Optimum gain for active reset: the one-node model

1. The model

A pixel is reset by connecting its sense node to a driving voltage through a resistor and then breaking the connection. The charge left on the node differs from one reset to the next, and its variance is the reset noise. In active reset the far end of the resistor is driven by an inverting amplifier that senses the node. The smallest model of this process has one dynamical variable, the node voltage v, and two noise sources. Voltages are measured from the mean reset level, and the premises are as follows.

(a) The node is the amplifier input of a capacitive transimpedance pixel. During reset its whole capacitance C, the integrating capacitor included, ends on fixed potentials. Section 6 connects the integrating capacitor to the amplifier output instead.

(b) The reset resistor R is linear and at temperature T. It carries a series noise voltage e_R with the classical Johnson–Nyquist density 4kTR, where k is Boltzmann's constant. Spectral densities are one-sided.

(c) The amplifier is linear, with gain −A at all frequencies and A ≥ 0. It draws no input current and has zero output impedance. Its noise is a white input voltage e_A, independent of e_R, with density r·4kTR. The ratio r is positive and does not depend on A.

(d) Reset ends when the resistor is disconnected, instantaneously and without injection of charge. The quantity calculated is the variance of the charge stored at that moment.

Both noise voltages have zero mean, and their densities correspond to the correlations

⟨e_R(t) e_R(t′)⟩ = 2kTR δ(t − t′),
⟨e_A(t) e_A(t′)⟩ = 2rkTR δ(t − t′).   (1)

The amplifier output u and the charge balance of the node are

u = −A(v + e_A),   C dv/dt = (u + e_R − v)/R.   (2)

The RC section passes a constant voltage unchanged, so A is also the loop gain at zero frequency. Eliminating u and writing τ = RC gives

τ dv/dt = −(1 + A)v + e_R − A e_A.   (3)

The gain enters twice: it multiplies the restoring term by 1 + A, and it feeds the amplifier noise to the node with weight A.

2. Solution in closed form

Equation (3) has a single mode, with time constant τ_c = τ/(1 + A). For a reset that begins at t = 0,

v(t) = v(0) exp(−t/τ_c) + (1/τ) ∫₀ᵗ exp[−(t − t′)/τ_c] [e_R(t′) − A e_A(t′)] dt′.   (4)

Let v(0) have variance σ²(0) and be independent of the later noise. By (1) and the independence of the sources, the combination e_R − A e_A has the correlation 2kTR(1 + rA²) δ(t − t′). The delta function reduces the double integral in the variance of (4) to a single one:

σ²(t) = σ²(0) exp(−2t/τ_c) + [2kTR(1 + rA²)/τ²] (τ_c/2) [1 − exp(−2t/τ_c)].   (5)

Since Rτ_c/τ² = 1/[C(1 + A)], the variance tends at long times to

σ² = (kT/C) F(A),   F(A) = (1 + rA²)/(1 + A).   (6)

The stored charge Q = Cv then has variance kTC·F. At A = 0 the factor F is 1, and (6) is the equipartition value for a capacitor in contact with a resistor.

The spectrum of v shows where the two factors in (6) come from. From (3), its density at frequency f is

S_v(f) = 4kTR(1 + rA²)/[(1 + A)² + (2πfτ)²].   (7)

This is a plateau of height 4kTR(1 + rA²)/(1 + A)² with a noise bandwidth (1 + A)/(4τ), and their product is (6). Feedback divides the resistor's part of the plateau by (1 + A)² while it widens the band by 1 + A, which leaves the contribution 1/(1 + A) to F. The amplifier's part of the plateau approaches a constant at large gain, so its contribution, rA²/(1 + A), grows with the bandwidth.

3. The optimum

The derivative of (6) is

dF/dA = (rA² + 2rA − 1)/(1 + A)².   (8)

The numerator equals −1 at A = 0 and increases with A, so it has one positive zero. Below that gain F falls, and above it F rises. The optimum therefore satisfies

rA_opt² + 2rA_opt = 1,   A_opt = √(1 + 1/r) − 1.   (9)

Replacing the 1 in the numerator of (6) by the left side of the first relation in (9) gives

F(A) = 2rA_opt + r(A − A_opt)²/(1 + A).   (10)

The second term is non-negative and vanishes at A_opt. The least variance, in units of kT/C, is thus

F_min = 2rA_opt = 2[√(r² + r) − r].   (11)

By (9), F_min = 1 − rA_opt², which is below 1 for every positive r. However noisy the amplifier, some gain improves on the passive reset. The range of such gains follows from F − 1 = A(rA − 1)/(1 + A): it is 0 < A < 1/r.

At the optimum the amplifier supplies the fraction rA_opt²/(1 + rA_opt²) of the variance. Equation (9) turns this into A_opt/[2(1 + A_opt)], which is less than one half. As r → 0, the product A_opt√r tends to 1 and so does F_min/(2√r). In that limit the least rms noise scales as the fourth root of r.

The width of the minimum is described by the ratio y = (1 + A)/(1 + A_opt). Writing (6) as r(1 + A) + (1 + r)/(1 + A) − 2r, and using (1 + A_opt)² = (1 + r)/r, gives

F = √(r² + r) (y + 1/y) − 2r.   (12)

Making 1 + A too large by a given factor therefore costs as much as making it too small by the same factor.

4. Numbers for the pixel

Take C = 5 fF, r = 0.01 and T = 300 K. The passive reset leaves an rms voltage √(kT/C) = 0.910 mV. With q the elementary charge, the rms charge is √(kTC)/q = 28.4 electrons. Equations (9) and (11) give

A_opt = 9.05,   F_min = 0.181.

The rms noise falls to 0.387 mV, or 12.1 electrons, a reduction by the factor 2.35. The amplifier supplies 45.0% of the remaining variance. The table lists the two contributions to F, their sum and the rms charge at several gains.

Gain A | Resistor part | Amplifier part | F | rms charge (electrons)
0 | 1 | 0 | 1 | 28.4
1 | 0.500 | 0.005 | 0.505 | 20.2
4 | 0.200 | 0.032 | 0.232 | 13.7
9.05 | 0.100 | 0.081 | 0.181 | 12.1
30 | 0.032 | 0.290 | 0.323 | 16.1
100 | 0.010 | 0.990 | 1.000 | 28.4
300 | 0.003 | 2.990 | 2.993 | 49.1

At A = 1/r = 100 the noise is back at its passive value, and at A = 300 it exceeds that value. By (12), the gains 4.02 and 19.1, for which y is 1/2 and 2, both give F = 0.231. Between these gains the rms noise lies within 13.0% of its minimum.

The resistor's part of F, which falls with gain, is compared in the figure with the amplifier's part, which rises, and with their sum, all for r = 0.01. On the logarithmic axis of 1 + A the sum is symmetric, as (12) requires, about its minimum F_min = 0.181 at A_opt = 9.05. It leaves the passive value at A = 0, where all the noise comes from the resistor, and regains it at A = 1/r = 100, where nearly all comes from the amplifier.

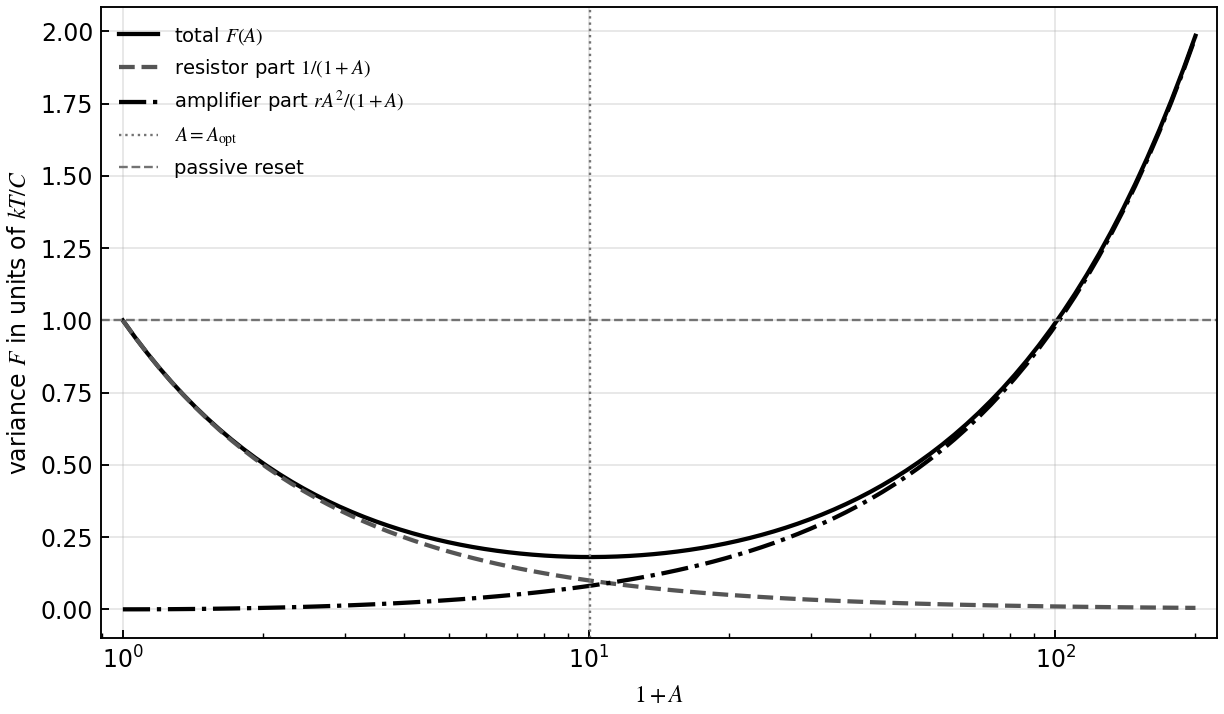

At fixed r the resistance drops out of (6), but it sets the time scale. Assume for the model τ = 50 ns, which corresponds to R = 1.00 × 10⁷ Ω. At the optimum τ_c = 4.98 ns. If the variance starts at kT/C, equation (5) brings it to within a fraction ε of its final value after the time

t_ε = (τ_c/2) ln[(1 − F_min)/(εF_min)].   (13)

For ε = 0.01 this time is 15.2 ns.

5. Comparison with a general linear amplifier

The one-node model optimises a single number, the flat gain. The general statement concerns an amplifier whose whole frequency response may be chosen: with the same two noise sources, no stable linear loop of the class defined next has a variance below (11).

Use the scaled time x = t/τ, and let s be the Laplace variable conjugate to x. Replace A by a rational transfer function a(s) with real coefficients that stays finite as s → ∞. Require all zeros of 1 + s + a(s) to lie in the open left half-plane, so that the loop is stable. The other premises are unchanged. The transform of (2) gives

v = G e_R − H e_A,   G = 1/(1 + s + a),   H = a/(1 + s + a).   (14)

Let g(x) and h(x) be the impulse responses belonging to G and H. Both decay at large x. Because sG → 1 as s → ∞, the first starts from g(0) = 1, and the transform of dg/dx for x > 0 is sG − 1. The identity (1 + s)G + H = 1 then becomes

h = −g − dg/dx   for x > 0.   (15)

The responses to the two sources are thus tied together. In the scaled time, and in units of kT/C, the correlations (1) are 2δ(x − x′) and 2rδ(x − x′). The stationary variance in the same units is

F = 2 ∫₀^∞ (g² + rh²) dx.   (16)

For a flat gain, g = exp[−(1 + A)x] and h = Ag, and (16) reproduces (6).

For a general a(s), expand r(h − A_opt g)² and use (15) in the cross term. The coefficient of g² becomes rA_opt² + 2rA_opt, which is 1 by (9). Hence

g² + rh² = r(h − A_opt g)² − rA_opt d(g²)/dx.   (17)

Since g² falls from 1 to 0, integration gives

F = 2rA_opt + 2r ∫₀^∞ (h − A_opt g)² dx ≥ F_min.   (18)

Equality requires h = A_opt g, that is, a = H/G = A_opt at all frequencies. The one-node model at its optimum therefore attains the lower bound for the whole class, and (10) is the special case of (18) for a flat gain.

An amplifier with one pole shows the cost of departing from the flat response. Take a(s) = A/(1 + θs), where θτ is the amplifier's time constant and θ > 0. There are now two variables:

dv/dx = −v + u + e_R,   θ du/dx = −u − A(v + e_A).   (19)

The characteristic polynomial θs² + (1 + θ)s + 1 + A is a quadratic with positive coefficients, so the loop is stable. Denote the stationary moments ⟨v²⟩, ⟨vu⟩ and ⟨u²⟩, in units of kT/C, by P_vv, P_vu and P_uu. The noise adds to P_vv at the rate 2 and to P_uu at the rate 2rA²/θ², and it adds nothing to P_vu because the sources are independent. Setting the three time derivatives to zero gives

P_vv − P_vu = 1,
A P_vv + (1 + θ)P_vu = θP_uu,
A P_vu + P_uu = rA²/θ.

Eliminating P_vu and P_uu leaves (1 + A)(1 + θ)P_vv = 1 + rA² + θ(1 + A), so that

P_vv = [F(A) + θ]/(1 + θ),   (20)

with F(A) from (6). This is an increasing function of F(A), so the best gain is still A_opt, whatever the value of θ. The least variance exceeds F_min by θ(1 − F_min)/(1 + θ), which is the value of the integral term in (18) for this amplifier.

For an assumed θ = 0.1, the amplifier's corner frequency 1/(2πθτ) is 31.8 MHz. The least variance of the model is then 0.255 kT/C, or 14.4 electrons rms, against 12.1 electrons for the flat gain. Keeping the variance within a fraction ε of F_min requires θ ≤ εF_min/[1 − (1 + ε)F_min], provided the denominator is positive. For ε = 0.01 the limit is θ = 0.00221, a corner frequency of 1.44 GHz.

6. The integrating capacitor inside the loop

Return to the flat gain and change premise (a). Let the integrating capacitor C_f = βC, with 0 < β < 1, join the node to the amplifier output during reset. The remainder (1 − β)C ends on fixed potentials. The charge stored when the resistor is disconnected is

Q = (1 − β)Cv + βC(v − u).

Define w = Q/C = v − βu. Substituting v = w + βu in the amplifier relation of (2) gives u = −A(w + e_A)/(1 + βA). The charge balance is τ dw/dt = u − v + e_R, and u − v = (1 − β)u − w. Therefore

τ dw/dt = −(1 + A′)w + e_R − A′e_A,   A′ = (1 − β)A/(1 + βA).   (21)

This is (3) with A′ in place of A, so the stationary charge variance is kTC·F(A′). The capacitor leaves the function F unchanged but restricts its argument: as A grows from zero, A′ rises monotonically towards (1 − β)/β.

The value A′ = A_opt lies within this range when β < 1/(1 + A_opt). Solving (21) for the amplifier gain that produces it gives

A = A_opt/[1 − β(1 + A_opt)].   (22)

For larger β the charge variance falls monotonically with A, towards the limit kTC[β + r(1 − β)²/β].

In the pixel of Section 4 the dividing value of the integrating capacitance is C/(1 + A_opt) = 0.498 fF. An assumed C_f = 0.25 fF lies below it, and the minimum of 12.1 electrons is reached at an amplifier gain of 18.2. An assumed C_f = 1 fF lies above it. The effective gain A′ then stays below 4.0, and with increasing amplifier gain the reset noise falls towards 13.7 electrons rms.